Chain-to-chain composition variance of a resist copolymer (Stockmayer)

Result

A copolymer is grown from two monomers at constant feed. Let F₁ be the mean mole fraction of type 1 units, F₂ = 1 − F₁, and X the fraction of type 1 units in one particular chain of N units. For long chains the variance of X from chain to chain is

Var X = F₁F₂K/N,
K = (1 + L)/(1 − L) = √[1 − 4F₁F₂(1 − r₁r₂)].

Here L = P₁₁ + P₂₂ − 1 is the memory of the sequence, and r₁ and r₂ are the reactivity ratios. "Long" means that N goes to infinity at fixed L. Step 4 gives the variance at finite N as well, so the difference can be calculated.

Premises and conventions

(a) Terminal model. The rate at which a growing chain adds a monomer depends on the last unit of the chain and on no earlier unit. The rate constant kᵢⱼ belongs to an end unit i adding monomer j. Addition is irreversible. The reactivity ratios are r₁ = k₁₁/k₁₂ and r₂ = k₂₂/k₂₁, both positive and finite.

(b) Constant feed. The mole fractions f₁ and f₂ = 1 − f₁ in the monomer mixture stay fixed while the chains grow, and both are greater than zero.

(c) Fixed length. Each chain has N units, and growth stops at N whatever the sequence is. Chains grow independently of one another.

(d) Stationary start. The first unit is of type 1 with probability F₁. Step 6 shows that the long-chain result survives without this premise.

Pᵢⱼ is the probability that a unit i is followed by a unit j, so P₁₁ + P₁₂ = 1 and P₂₁ + P₂₂ = 1. Angle brackets ⟨ ⟩ denote an average over chains. Composition is counted in moles of units, not in mass.

Step 1. From rates to probabilities

A chain ending in unit 1 adds monomer 1 at a rate proportional to k₁₁f₁ and monomer 2 at a rate proportional to k₁₂f₂, with the same factor of proportionality. The probability of each event is its share of the total rate. Dividing numerator and denominator by k₁₂ gives

P₁₁ = r₁f₁/(r₁f₁ + f₂),  P₁₂ = f₂/(r₁f₁ + f₂).

The same argument for a chain ending in unit 2 gives

P₂₂ = r₂f₂/(r₂f₂ + f₁),  P₂₁ = f₁/(r₂f₂ + f₁).

By premises (a) and (b) these four numbers are the same at every position and lie strictly between 0 and 1. The sequence is therefore a two-state Markov chain with constant transition probabilities.

Step 2. The mean composition

Suppose a unit is of type 1 with probability F₁. The next unit has the same probability if

F₁ = F₁P₁₁ + F₂P₂₁.

Moving F₁P₁₁ to the left and using 1 − P₁₁ = P₁₂ gives F₁P₁₂ = F₂P₂₁. With F₂ = 1 − F₁ this yields

F₁ = P₂₁/(P₁₂ + P₂₁).

Inserting the probabilities of Step 1 gives the composition in terms of the feed:

F₁ = (r₁f₁² + f₁f₂)/(r₁f₁² + 2f₁f₂ + r₂f₂²).

With the start of premise (d), every unit along the chain is of type 1 with probability F₁, and so ⟨X⟩ = F₁.

Since P₁₁ = 1 − P₁₂ and P₂₂ = 1 − P₂₁, the memory obeys

1 − L = P₁₂ + P₂₁.

The right side lies between 0 and 2, so −1 < L < 1. Together with the expression for F₁ this also gives

P₂₁ = F₁(1 − L),  P₁₂ = F₂(1 − L).

Step 3. How long the chain remembers

Let x(i) = 1 if unit i is of type 1, and x(i) = 0 if it is of type 2. The probability that unit i + 1 is of type 1 is P₁₁ after x(i) = 1 and P₂₁ after x(i) = 0. Both cases are contained in

⟨x(i+1) given x(i)⟩ = P₂₁ + (P₁₁ − P₂₁)x(i).

The coefficient of x(i) is P₁₁ − (1 − P₂₂) = L, and P₂₁ = F₁(1 − L). Hence

⟨x(i+1) − F₁ given x(i)⟩ = L[x(i) − F₁].

One step along the chain multiplies the expected deviation from the mean by L. By the Markov property the next step does the same, so after m steps

⟨x(i+m) − F₁ given x(i)⟩ = L^m [x(i) − F₁].

Multiply by x(i) − F₁ and average over x(i). Because x(i) takes the values 0 and 1, x(i)² = x(i), and its variance is F₁ − F₁² = F₁F₂. The covariance of two units m places apart is therefore

C(m) = F₁F₂L^m.

Two neighbours differ with probability F₁P₁₂ + F₂P₂₁ = 2F₁F₂(1 − L), while independent units with the same F₁ differ with probability 2F₁F₂. For positive L, neighbours are therefore alike more often than independent units would be. For negative L, they differ more often than independent units would.

Step 4. Summing over the chain

The composition of one chain is X = (1/N) Σ x(i), with i from 1 to N. Its variance is the sum of all pair covariances divided by N². There are N terms with i = j. Each separation m from 1 to N − 1 occurs for N − m pairs, and each pair counts twice because (i, j) and (j, i) both appear. Thus

Var X = (F₁F₂/N²)[N + 2S],  S = Σ (N − m)L^m, with m from 1 to N − 1.

To evaluate S, note that L^m appears N − m times if we first add L + L² + … + L^j and then add these partial sums for j = 1 to N − 1. Each partial sum is geometric and equals L(1 − L^j)/(1 − L). Therefore

S = [L/(1 − L)] × [(N − 1) − (L − L^N)/(1 − L)].

Since 1 + (L − L^N)/(1 − L) = (1 − L^N)/(1 − L), this becomes

S = NL/(1 − L) − L(1 − L^N)/(1 − L)².

Insert S into the variance and use 1 + 2L/(1 − L) = (1 + L)/(1 − L) = K:

Var X = (F₁F₂/N){K − 2L(1 − L^N)/[N(1 − L)²]}.

This holds for every N ≥ 1 under premises (a) to (d). Two small cases can be checked by hand. For N = 1 the braces give K − 2L/(1 − L) = 1, so the variance is F₁F₂, that of a single unit. For N = 2 they give K − L(1 + L)/(1 − L) = 1 + L, so the variance is F₁F₂(1 + L)/2, as direct addition of the four covariances also gives.

At fixed L the second term in the braces vanishes as N grows, because |1 − L^N| < 2. This leaves

Var X = F₁F₂K/N for long chains.

The relative error of this form follows from K(1 − L)² = 1 − L²:

(finite-N variance)/(long-chain variance) − 1 = −2L(1 − L^N)/[N(1 − L²)].

The long-chain form thus requires N(1 − L²) to be much larger than 2|L|(1 − L^N).

Step 5. K from the reactivity ratios

Step 1 gives P₁₁/P₁₂ = r₁f₁/f₂ and P₂₂/P₂₁ = r₂f₂/f₁. In their product the feed cancels:

r₁r₂ = P₁₁P₂₂/(P₁₂P₂₁).

Write s = 1 − L, so that P₁₂ = F₂s and P₂₁ = F₁s. Then P₁₁ = 1 − F₂s and P₂₂ = 1 − F₁s. Since F₁ + F₂ = 1,

P₁₁P₂₂ = 1 − s + F₁F₂s².

Dividing by P₁₂P₂₁ = F₁F₂s² and subtracting 1 gives

r₁r₂ − 1 = (1 − s)/(F₁F₂s²).

Multiply by 4F₁F₂ and add 1:

1 − 4F₁F₂(1 − r₁r₂) = (s² + 4 − 4s)/s² = [(2 − s)/s]².

Here (2 − s)/s = (1 + L)/(1 − L) = K. As 0 < s < 2, K is positive, so the positive root applies:

K = √[1 − 4F₁F₂(1 − r₁r₂)].

Three consequences follow directly.

• If r₁r₂ = 1, then L = 0 and K = 1. The units are independent, and the variance is the binomial value F₁F₂/N.
• If r₁r₂ < 1, then L < 0 and K < 1. Neighbours differ more often than independent units with the same F₁ would, and the chains are more alike in composition.
• If r₁r₂ > 1, then L > 0 and K > 1. Runs of like units make the chains differ more.

At F₁ = 1/2 the formula reduces to K = √(r₁r₂).

K departs most from 1 at F₁ = 1/2 on every curve except the flat one for r₁r₂ = 1. The plot shows K against the mean composition F₁, with the product r₁r₂ held fixed at 4, 1, 1/4 and 1/16. Towards either end of the composition range all the curves return to K = 1, the value for independent units.

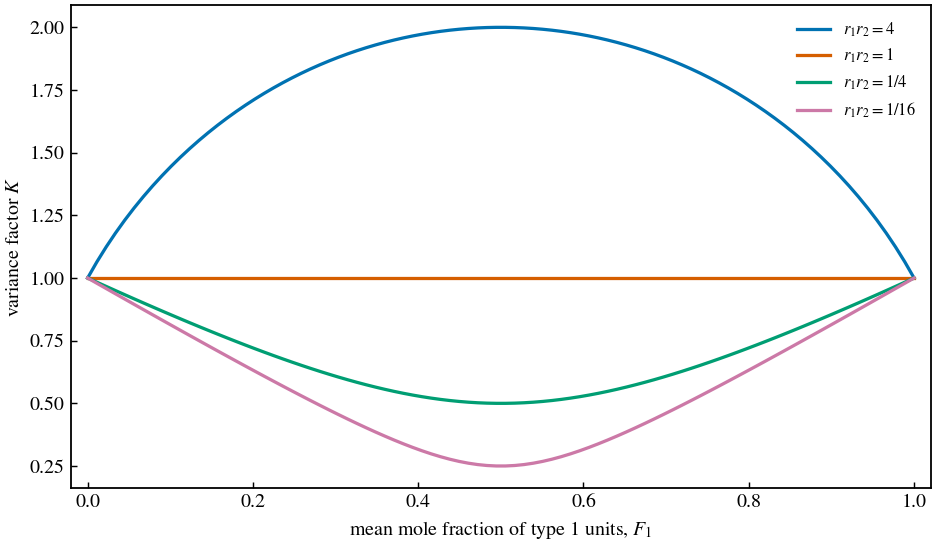

Step 6. The first unit does not matter for long chains

Now drop premise (d) and let the first unit be of type 1 with any probability a. Averaging the one-step relation of Step 3 shows that unit i is of type 1 with probability

p(i) = F₁ + (a − F₁)L^(i−1).

Deviations from these new means are still multiplied by L at each step, so the covariance of x(i) and x(i+m) is L^m p(i)[1 − p(i)]. Compared with the stationary case, the factor F₁F₂ has been replaced by p(i)[1 − p(i)]. The change is

p(i)[1 − p(i)] − F₁F₂ = [p(i) − F₁][1 − p(i) − F₁],

which is at most |L|^(i−1) in magnitude, since |a − F₁| ≤ 1 and |1 − p(i) − F₁| ≤ 1.

In the variance of the number NX of type 1 units, this change is multiplied by 1 + 2(L + L² + … + L^(N−i)). The magnitude of that factor is at most 1 + 2|L|/(1 − |L|) = (1 + |L|)/(1 − |L|). Summing |L|^(i−1) over i gives at most 1/(1 − |L|). The variance of NX therefore changes by at most

(1 + |L|)/(1 − |L|)²,

a bound that does not grow with N. Dividing by N² shows that Var X changes by a term of order 1/N², while F₁F₂K/N is of order 1/N. The long-chain result holds for any first unit.

Numerical illustration: a methacrylate copolymer for 193 nm resists

Consider a model copolymer with N = 40 units per chain. Type 1 is a methacrylate with an acid-labile ester group, and type 2 is a methacrylate with a lactone group. The feed fraction f₁ = 0.5 and the reactivity ratios r₁ = 0.8 and r₂ = 0.6 are assumed values, so the results below belong to this model and not to a particular material. The start is stationary, as in premise (d).

Step 1 gives P₁₁ = 0.444 and P₂₂ = 0.375. The memory is then

L = P₁₁ + P₂₂ − 1 = −0.181.

Step 2 gives the mean fraction of acid-labile units, F₁ = 0.529. With r₁r₂ = 0.48, Step 5 gives

K = √[1 − 4F₁F₂(1 − r₁r₂)] = 0.694,

and (1 + L)/(1 − L) gives the same value. The long-chain variance and standard deviation are

Var X = F₁F₂K/N = 0.00432,
√(Var X) = 0.0658.

In numbers of units, a chain carries on average NF₁ = 21.2 acid-labile groups, with a standard deviation of 2.63 groups. Independent units with the same F₁ would give 3.16 groups, so the negative memory narrows the spread by the factor √K = 0.833.

The finite-N formula of Step 4 gives Var X = 0.00436, which is 0.93 % above the long-chain value.